Spectroscopic limited maximum efficiency of a solar absorber

The spectroscopic limited maximum efficiency, SLME, is the maximum power conversion efficiency that a model assigns to a flat absorber from its absorption spectrum, its thickness and a prescribed radiative fraction. The derivation below leads from an energy-dependent absorptance to the current-voltage curve, then to the open-circuit voltage and the maximum power. It also shows under which condition an indirect gap costs a voltage equal to the difference between the direct-allowed gap and the fundamental gap.

1. Symbols and premises

Energies E are photon energies. The fundamental gap is Eg, the lowest direct-allowed gap is Eg_da, and their difference is Δ = Eg_da − Eg ≥ 0. The elementary charge is q > 0, the cell temperature is T, and Vt = kT/q is the thermal voltage. Current densities J are counted positive when the illuminated cell delivers power at a voltage V > 0. Photon fluxes φ(E) are numbers of photons per area, time and energy interval.

P1. The absorber is a flat slab of thickness L with absorption coefficient α(E). Its front surface reflects nothing and its back surface is a perfect mirror. Interference is left out.

P2. Each absorbed photon creates one electron-hole pair. Sunlight enters along the surface normal, and the absorptance found for that direction is used for all directions.

P3. The surroundings of the cell are at the cell temperature T. The coefficient α(E) does not depend on V.

P4. Carriers are nondegenerate, and the separation of the electron and hole quasi-Fermi levels equals qV throughout the slab. Contacts and transport cause no loss.

P5. Of all recombination, a fraction fr is radiative and leaves through the front surface. This fraction does not depend on V. A photon that is emitted and absorbed again inside the slab restores its pair and is not counted as a loss.

P6. The SLME prescription sets fr = exp(−Δ/kT). This is the ratio of the Boltzmann occupations of two electron states that lie Δ apart. The prescription takes this ratio as the radiative fraction; it is a premise of the model and is not derived from a recombination rate.

2. Absorptance of the slab

Let a light beam of unit intensity enter the front. Inside the slab its intensity I obeys dI/dz = −αI, where z is the path length travelled. The solution is I = exp(−αz).

The beam reaches the back with intensity exp(−αL). The mirror returns all of it, and the second pass multiplies it by exp(−αL) again. The intensity that leaves through the front is therefore exp(−2αL). Since no light leaves elsewhere, the absorbed fraction is

a(E) = 1 − exp(−2α(E)L).  (1)

The same result follows by adding the two passes. The first absorbs 1 − exp(−αL). The second absorbs the same fraction of what is left, exp(−αL)[1 − exp(−αL)]. The sum is equation (1).

3. Photocurrent

Let φ_sun(E) be the solar photon flux on the front surface. The slab absorbs a(E)φ_sun(E) per energy interval. By P2 each absorbed photon supplies one pair, so the generation of pairs by sunlight corresponds to the current density

Jsc = q ∫ a(E) φ_sun(E) dE,  (2)

with the integral taken over all photon energies. Section 5 shows that this is the current at V = 0.

4. Radiative loss in equilibrium

In free space, the number of photon states per volume, energy interval and solid angle is 2E²/(h³c³), where the factor 2 counts the polarizations. Each state holds 1/[exp(E/kT) − 1] photons on average. Photons moving at angle θ to the surface normal cross the surface at the rate given by their density times c cos θ. The integral over the hemisphere is

∫ cos θ dΩ = 2π ∫ cos θ sin θ dθ = π, with θ from 0 to π/2.

The thermal photon flux on the front surface is therefore

φ_bb(E) = (2π/(h³c²)) E²/[exp(E/kT) − 1].  (3)

The slab absorbs a(E)φ_bb(E) of this flux. In equilibrium, detailed balance requires that it emits the same flux at each energy. Expressed as a current density, the equilibrium emission is

J0r = q ∫ a(E) φ_bb(E) dE.  (4)

The absorptance thus enters twice. It determines how much sunlight is collected, and it determines how strongly the cell must radiate.

5. Current-voltage curve

Emission at energy E requires an occupied upper state and an empty lower state separated by E, or by E plus or minus a phonon energy. For nondegenerate carriers, the occupation of the upper state contains the factor exp(Fn/kT), and the emptiness of the lower state contains exp(−Fp/kT), where Fn and Fp are the quasi-Fermi levels. Their product is larger than in equilibrium by exp[(Fn − Fp)/kT] = exp(V/Vt). This factor is the same for all pairs of states. As α is unchanged by P3, the fraction of the emitted photons that escapes is also unchanged. The radiative loss at voltage V is therefore J0r exp(V/Vt).

By P5 the total recombination is the radiative loss divided by fr:

Jrec(V) = (J0r/fr) exp(V/Vt).

Pairs are supplied by sunlight and by thermal generation. Let the thermal generation correspond to a current density Jth, independent of V and of the illumination. In the steady state the delivered current is what is supplied minus what recombines:

J(V) = Jsc + Jth − Jrec(V).

In the dark at V = 0 the cell is in equilibrium and J = 0. Hence Jth = Jrec(0) = J0r/fr. Inserting this gives

J(V) = Jsc − J0 [exp(V/Vt) − 1],  (5)

J0 = J0r/fr = (q/fr) ∫ a(E) φ_bb(E) dE.  (6)

At V = 0 the bracket in equation (5) vanishes and J = Jsc, as announced. A smaller radiative fraction raises J0 and leaves Jsc unchanged.

6. Open-circuit voltage and the cost of an indirect gap

Define two dimensionless ratios:

x = Jsc/J0r and r = Jsc/J0 = fr x.

The first belongs to a slab with purely radiative recombination. The second includes the radiative fraction. Setting J = 0 in equation (5) gives exp(Voc/Vt) = 1 + r, so

Voc = Vt ln(1 + fr x).  (7)

For the same slab with fr = 1 the voltage is Vrad = Vt ln(1 + x). The voltage penalty is the difference

δV = Vrad − Voc = Vt ln[(1 + x)/(1 + fr x)].  (8)

To compare it with Δ/q, take x out of the numerator and fr x out of the denominator:

(1 + x)/(1 + fr x) = (1/fr) (1 + 1/x)/(1 + 1/(fr x)).

By P6, Vt ln(1/fr) = Δ/q. Equation (8) becomes

δV = Δ/q − Vt ln{[1 + 1/(fr x)]/[1 + 1/x]}.  (9)

For Δ > 0 we have fr < 1, so the argument of the logarithm is larger than 1 and the penalty is smaller than Δ/q. The argument is also smaller than 1 + 1/(fr x). With ln(1 + y) < y for y > 0, this gives

0 < Δ/q − δV < Vt/(fr x).  (10)

Two regimes follow.

Regime A: fr x ≫ 1. The right side of (10) is much smaller than Vt, and the penalty is Δ/q up to that small difference. For fr x = 10, for example, it differs from Δ/q by less than one tenth of the thermal voltage.

Regime B: fr x ≪ 1. Equation (7) gives Voc ≈ Vt fr x, which is much smaller than Vt. If also x ≥ 1, the penalty is then almost the whole of Vrad. It cannot exceed Vrad, because the logarithm in equation (7) is positive.

The border between the regimes may be placed at fr x = 1. With P6 this corresponds to

Δ* = kT ln x.  (11)

At this border Voc = Vt ln 2. The rule "subtract Δ/q from the radiative voltage" therefore applies when Δ lies several kT below Δ*. For Δ > qVrad the rule would give a negative open-circuit voltage, in contradiction to equation (7).

7. Maximum power

Write u = V/Vt. The power density delivered to the load is

P = J V = J0 Vt u (1 + r − exp(u)).  (12)

Its derivative with respect to u is J0 Vt [1 + r − (1 + u)exp(u)]. At the maximum,

(1 + u_m) exp(u_m) = 1 + r.  (13)

For u ≥ 0 the left side rises steadily from 1 without bound, so there is one solution u_m > 0 for each r > 0. The derivative of P is positive below u_m and negative above it, which makes u_m the maximum. Multiplying equation (13) by e = exp(1) brings it into the form w exp(w) = e(1 + r) with w = 1 + u_m. The Lambert function W is defined by W(y) exp(W(y)) = y, so

u_m = W(e(1 + r)) − 1.  (14)

Equation (13) also gives 1 + r − exp(u_m) = u_m exp(u_m). Inserting this in equation (12) and dividing by the incident power density Pin yields the SLME:

η = J0 Vt u_m² exp(u_m)/Pin.  (15)

Equations (1), (2), (6), (14) and (15), together with P6, form the complete recipe. The inputs are α(E), L, Eg, Eg_da, T and the solar spectrum.

At fixed V > 0, equation (5) shows that J rises when fr rises. The power at each such voltage rises with it, and so does the maximum. For a given absorptance, fr = 1 therefore gives the highest efficiency.

8. Efficiency when r is small

For small r, equation (14) subtracts two nearly equal numbers. A pair of bounds avoids this. Since exp(u) ≥ 1 + u, the function in equation (12) satisfies

u(1 + r − exp(u)) ≤ u(r − u) ≤ r²/4.

The last step holds because u(r − u) is largest at u = r/2. For a lower bound, insert u = r/2 into the function itself. For 0 ≤ w ≤ 1 we have exp(w) ≤ 1 + w + w². With w = r/2 and r ≤ 2 the function is at least

(r/2)(r/2 − r²/4) = (r²/4)(1 − r/2).

The maximum lies between these two values. With J0 = Jsc/r, the efficiency obeys

(1 − r/2) η_s ≤ η ≤ η_s, where η_s = Jsc Vt r/(4 Pin) and r ≤ 2.  (16)

As r → 0 the ratio η/η_s tends to 1. In this limit Voc tends to Vt r, so the fill factor, which is the maximum power divided by Jsc Voc, tends to 1/4. This is the value for a straight current-voltage line between short circuit and open circuit.

9. Recovery of the Shockley-Queisser limit

Let α(E) = 0 for E < Eg and α(E) > 0 for E > Eg. Equation (1) then gives a = 0 below the gap for every L. Above the gap, exp(−2αL) → 0 as L → ∞, so a → 1. The absorptance becomes a unit step at Eg.

Since 0 ≤ a ≤ 1, the integrands in equations (2) and (4) never exceed φ_sun and φ_bb, whose integrals are finite. By the dominated convergence theorem, the limit may be taken inside the integrals:

Jsc → q ∫ φ_sun(E) dE and J0r → q ∫ φ_bb(E) dE, both from Eg to ∞.  (17)

If in addition Δ = 0, then fr = 1 and J0 = J0r. Equations (5) and (17) are then the Shockley-Queisser balance for a cell that radiates through its front surface and has nondegenerate carriers. Both conditions are needed. A thick slab with Δ > 0 reaches the step absorptance but keeps the larger J0 = J0r/fr.

10. Numerical illustration: silicon

The compiled gaps of silicon are Eg = 1.12 eV at 300 K (Wing 2021) and a direct gap of 3.35 eV (Tiago 2004, temperature not stated). The latter is taken as Eg_da at the cell temperature T = 300 K. The slab is L = 0.1 mm thick, and the incident power density is Pin = 1000 W/m².

The absorption coefficient is a model for an indirect edge, α = A(E − Eg)² above Eg and zero below it, with an assumed A = 5000 cm⁻¹ eV⁻². The Sun is modelled as a blackbody of assumed temperature Ts = 5800 K, scaled to the given power density:

φ_sun(E) = D (2π/(h³c²)) E²/[exp(E/kTs) − 1], with D = Pin/(σTs⁴).

Here σ is the Stefan-Boltzmann constant. The scaling is correct because a blackbody surface at Ts emits the power density σTs⁴. The currents and efficiencies below are therefore results for this model, not measured properties of silicon.

Step 1: photocurrent. Equations (1) and (2) give Jsc = 36.0 mA/cm².

Step 2: equilibrium emission. With s = (E − Eg)/kT and g = Eg/kT, equation (4) becomes

J0r = q (2π(kT)³/(h³c²)) exp(−g) K,

K = ∫ a (g + s)² exp(−s)/[1 − exp(−g − s)] ds, from s = 0 to ∞.

In this variable the absorptance is a = 1 − exp[−2AL(kT)²s²]. The result is J0r = 8.79 × 10⁻¹⁵ mA/cm², and the ratio is x = Jsc/J0r = 4.09 × 10¹⁵.

Step 3: radiative fraction. The gap difference is Δ = 2.23 eV. At kT = 25.9 meV, P6 gives fr = 3.45 × 10⁻³⁸.

Step 4: regime. Equation (11) puts the border at Δ* = 0.929 eV. The gap difference exceeds it, and r = fr x = 1.41 × 10⁻²². The slab is in regime B.

Step 5: voltage. With fr = 1 the slab would reach Vrad = 0.929 V. Subtracting Δ/q would give −1.30 V, which has the wrong sign. Equation (7) gives instead Voc = Vt ln(1 + r) ≈ Vt r = 3.65 × 10⁻²⁴ V. The penalty δV is 0.929 V, which is Vrad to the figures shown.

The gap difference Δ is varied in the plot of the open-circuit voltage, with T = 300 K and x = 4.09 × 10¹⁵ held at the values of this slab. Up to close to the border Δ*, equation (7) follows the rule Vrad − Δ/q. Beyond it the voltage of equation (7) levels off just above zero, while the rule continues to negative values and is far below zero at the gap difference of silicon.

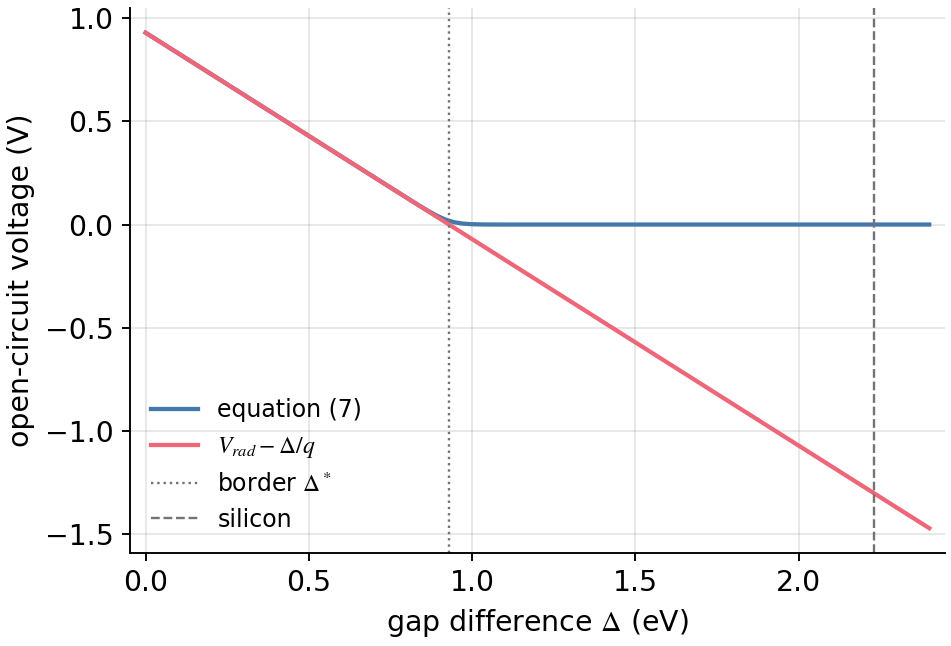

Step 6: efficiency. Since r is far below 1, the bounds (16) fix the value that follows from P6 at η = 3.28 × 10⁻²⁵, as a fraction of the incident power.

Step 7: test of P6. By equation (6), this radiative fraction requires an equilibrium recombination current density J0 = 2.55 × 10²⁰ A/cm². With an assumed equilibrium density n = 10²³ cm⁻³ of electron-hole pairs, the mean lifetime of a pair would be τ = qnL/J0 = 6.28 × 10⁻¹⁹ s, and a smaller n would make it shorter still. The corresponding level width ħ/τ = 1050 eV exceeds Eg, which contradicts the premise of a gap. P6 therefore fails for this slab, and the voltage of step 5 and the efficiency of step 6 show the breakdown of the prescription. They are not upper limits for a silicon cell: by section 7, a larger radiative fraction gives a higher efficiency for the same absorptance.

For comparison, equations (14) and (15) give the following values with fr = 1:

Same slab: Jsc = 36.0 mA/cm², Voc = 0.929 V, η = 0.293.

Step absorptance at Eg (Shockley-Queisser): Jsc = 39.1 mA/cm², Voc = 0.874 V, η = 0.297.

The finite slab collects less current than the step absorber, yet its radiative voltage is higher. Its J0r is reduced by a larger factor than its Jsc, because thermal emission is concentrated just above Eg, where a is small.

The efficiency that P6 assigns to this silicon model is thus smaller than the efficiency of the same slab with fr = 1 by many orders of magnitude. The two calculations share the absorptance, the photocurrent and J0r. The whole difference comes from P6, which converts the gap difference Δ into the radiative fraction and which fails here by step 7.